\section*{Mode splitting by a quarter-wave mechanical coupler}

\subsection*{Problem}

Two identical square nickel plates vibrate in a contour mode at $f_0=20$ MHz. An extensional bar joins the midpoints of their facing edges.

\textbf{Data}
\begin{itemize}
\item Plates and bar: single crystals, cube axes along the plate edges and along the bar.
\item Stiffnesses at room temperature (compiled values, Blaschke): $C_{11}=248.1$ GPa, $C_{12}=154.9$ GPa.
\item Density: $\rho=9000$ kg/m$^3$, an assumed model parameter.
\item Thickness of plates and bar: $h=3$ $\mu$m. Bar width: $b=2$ $\mu$m.
\item Bar length $L$: a quarter wavelength at $f_0$.
\end{itemize}

\textbf{Premises}
\begin{itemize}
\item Linear, undamped motion; plates free except for the bar.
\item Each plate moves in one mode, the Lam\'e mode given below.
\item The bar carries uniaxial stress, without lateral inertia, and acts on the edge midpoints.
\end{itemize}

\textbf{Find}
\begin{enumerate}
\item[(a)] the plate side $a$ and the modal mass $m$ at the coupling point;
\item[(b)] the bar length $L$;
\item[(c)] the splitting $\Delta f$ to first order in the coupling;
\item[(d)] the two mode frequencies from the full frequency equations, and the shift of their mean.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Plate.} Put the origin at a plate corner, with $x$ along the bar and $y$ along the coupled edge. The Lam\'e mode with amplitude $U$ is
\begin{equation}
u_x=U\cos\frac{\pi x}{a}\sin\frac{\pi y}{a},\qquad
u_y=-U\sin\frac{\pi x}{a}\cos\frac{\pi y}{a}.
\end{equation}
Its shear strain vanishes, and $\partial_x u_x=-\partial_y u_y$. Hence $\sigma_{xx}=(C_{11}-C_{12})\,\partial_x u_x=-\sigma_{yy}$ and $\sigma_{zz}=0$. The normal strains vanish on all four edges, so every surface is free of traction. The equation of motion $-\rho\omega_0^2u_x=\partial_x\sigma_{xx}$ gives
\begin{equation}
\omega_0=\frac{\pi}{a}\sqrt{\frac{C_{11}-C_{12}}{\rho}},\qquad
a=\frac{1}{2f_0}\sqrt{\frac{C_{11}-C_{12}}{\rho}} .
\end{equation}
With the velocity $\sqrt{(C_{11}-C_{12})/\rho}=3220$ m/s, the side is $a=80.5$ $\mu$m.

The edge midpoint moves with amplitude $U$ along $x$. The modal mass referred to it follows from the kinetic energy:
\begin{equation}
m=\frac{\rho h}{U^2}\int_0^a\!\!\int_0^a (u_x^2+u_y^2)\,dx\,dy=\frac{\rho h a^2}{2}.
\end{equation}
This is half the plate mass: $m=8.74 \times 10^{-11}$ kg.

At the sides of the bar the edge displacement is $\cos(\pi b/2a)=0.99924$ of its midpoint value. The model replaces this factor by 1.

\textbf{(b) Bar.} Uniaxial stress along a cube axis gives the modulus
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} ,
\end{equation}
so $E=129$ GPa. The bar velocity is $v=\sqrt{E/\rho}=3790$ m/s, and
\begin{equation}
L=\frac{v}{4f_0},
\end{equation}
which gives $L=47.3$ $\mu$m.

\textbf{(c) Coupled modes.} Let $u_1,u_2$ be the displacement amplitudes of the coupling points, both positive along $+x$. From here $x$ runs along the bar from $0$ to $L$. At angular frequency $\omega$, with $k=\omega/v$, the bar field is
\begin{equation}
u(x)=\frac{u_1\sin k(L-x)+u_2\sin kx}{\sin kL}.
\end{equation}
Let $A=bh$ and $Z=A\sqrt{E\rho}$, so that $EAk=\omega Z$. A bar in tension pulls plate 1 along $+x$ and plate 2 along $-x$:
\begin{align}
F_1&=EA\,u'(0)=\omega Z\,\frac{u_2-u_1\cos kL}{\sin kL},\\
F_2&=-EA\,u'(L)=\omega Z\,\frac{u_1-u_2\cos kL}{\sin kL}.
\end{align}
At $kL=\pi/2$ these reduce to $F_1=\omega Zu_2$ and $F_2=\omega Zu_1$: each end force depends on the displacement of the opposite end.

The plates obey $m(\omega_0^2-\omega^2)u_j=F_j$, $j=1,2$. Define
\begin{equation}
\eta=\frac{\omega}{\omega_0},\qquad
\varepsilon=\frac{Z}{\omega_0m}=\frac{A\sqrt{E\rho}}{\omega_0m},\qquad
kL=\frac{\pi\eta}{2}.
\end{equation}
The sum and the difference of the two plate equations separate:
\begin{align}
u_1=u_2:&\qquad 1-\eta^2=\varepsilon\,\eta\tan\frac{\pi\eta}{4}, \label{eq:sym}\\
u_1=-u_2:&\qquad \eta^2-1=\varepsilon\,\eta\cot\frac{\pi\eta}{4}. \label{eq:anti}
\end{align}
Weak coupling means $\varepsilon\ll1$. Put $\eta=1+\delta$. To first order, \eqref{eq:sym} reads $-2\delta=\varepsilon$ and \eqref{eq:anti} reads $2\delta=\varepsilon$. The in-phase mode lies at $f_0(1-\varepsilon/2)$, the opposite-phase mode at $f_0(1+\varepsilon/2)$. Therefore
\begin{equation}
\boxed{\frac{\Delta f}{f_0}=\frac{A\sqrt{E\rho}}{\omega_0 m}}
\label{eq:split}
\end{equation}
and the mean frequency is unshifted to first order.

Numbers:
\begin{itemize}
\item $A=6$ $\mu$m$^2$
\item $Z=A\sqrt{E\rho}=2.04 \times 10^{-4}$ kg/s
\item $\omega_0=2\pi f_0=1.26 \times 10^{8}$ s$^{-1}$
\item $\omega_0m=0.0110$ kg/s
\end{itemize}
The units kg/s cancel in the ratio, so $\varepsilon=0.0186$ and
\begin{equation}
\Delta f=\varepsilon f_0=372\ \mathrm{kHz}.
\end{equation}

\textbf{Dependence on the data.} Inserting $m$, $\omega_0$ and $E$ into \eqref{eq:split} gives
\begin{equation}
\frac{\Delta f}{f_0}=\frac{2b}{\pi a}\sqrt{\frac{C_{11}+2C_{12}}{C_{11}+C_{12}}}.
\end{equation}
The common thickness $h$ cancels. At fixed $f_0$, $b$ and stiffnesses, $a\propto\rho^{-1/2}$, hence $\Delta f\propto\rho^{1/2}$. The numerical splitting thus rests on the assumed density and belongs to the model.

\textbf{(d) Full frequency equations.} Near $\eta=1$,
\begin{equation}
\tan\frac{\pi\eta}{4}=1+\frac{\pi\delta}{2}+O(\delta^2),\qquad
\cot\frac{\pi\eta}{4}=1-\frac{\pi\delta}{2}+O(\delta^2).
\end{equation}
Insert $\delta=-\varepsilon/2+s\varepsilon^2$ into \eqref{eq:sym} and $\delta=\varepsilon/2+r\varepsilon^2$ into \eqref{eq:anti}. The terms in $\varepsilon^2$ require
\begin{equation}
-2s-\frac14=-\frac12\left(1+\frac{\pi}{2}\right),\qquad
2r+\frac14=\frac12\left(1-\frac{\pi}{2}\right),
\end{equation}
so $s=(1+\pi)/8$ and $r=(1-\pi)/8$. With $\bar f$ the mean of the two frequencies,
\begin{equation}
\frac{\Delta f}{f_0}=\varepsilon-\frac{\pi}{4}\varepsilon^2+O(\varepsilon^3),\qquad
\frac{\bar f}{f_0}=1+\frac{\varepsilon^2}{8}+O(\varepsilon^3).
\end{equation}

Numerical roots of \eqref{eq:sym} and \eqref{eq:anti}, multiplied by $f_0$:

\begin{center}
\begin{tabular}{ll}
in-phase mode & 19.8173 MHz\\
opposite-phase mode & 20.1844 MHz\\
splitting & 367 kHz\\
shift of the mean & 0.83 kHz
\end{tabular}
\end{center}

The first-order splitting from (c) exceeds the splitting of the roots by 1.5 percent. The second-order term accounts for the sign: it lowers the splitting by the fraction $\pi\varepsilon/4$ of its first-order value.

The two mode frequencies move apart more slowly than the first-order lines as the coupling grows, and the in-phase mode departs further from its line than the opposite-phase mode. Plotted are the roots of \eqref{eq:sym} and \eqref{eq:anti} and their first-order forms, in units of $f_0$, against $\varepsilon$, with the bar length held at a quarter wavelength at $f_0$. The vertical line marks the present coupler, $\varepsilon=0.0186$, where the full and first-order frequencies nearly coincide.

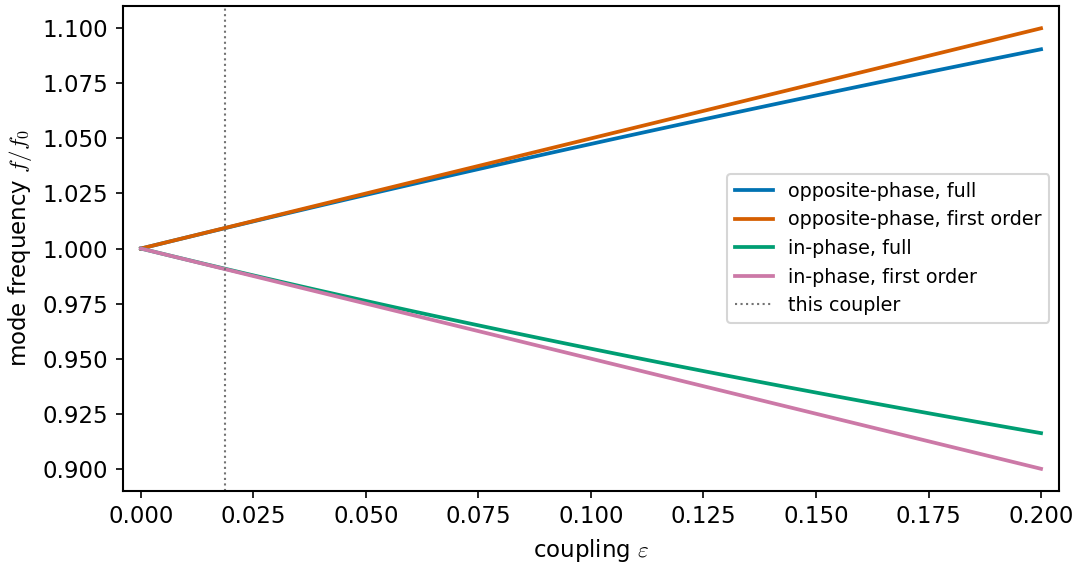

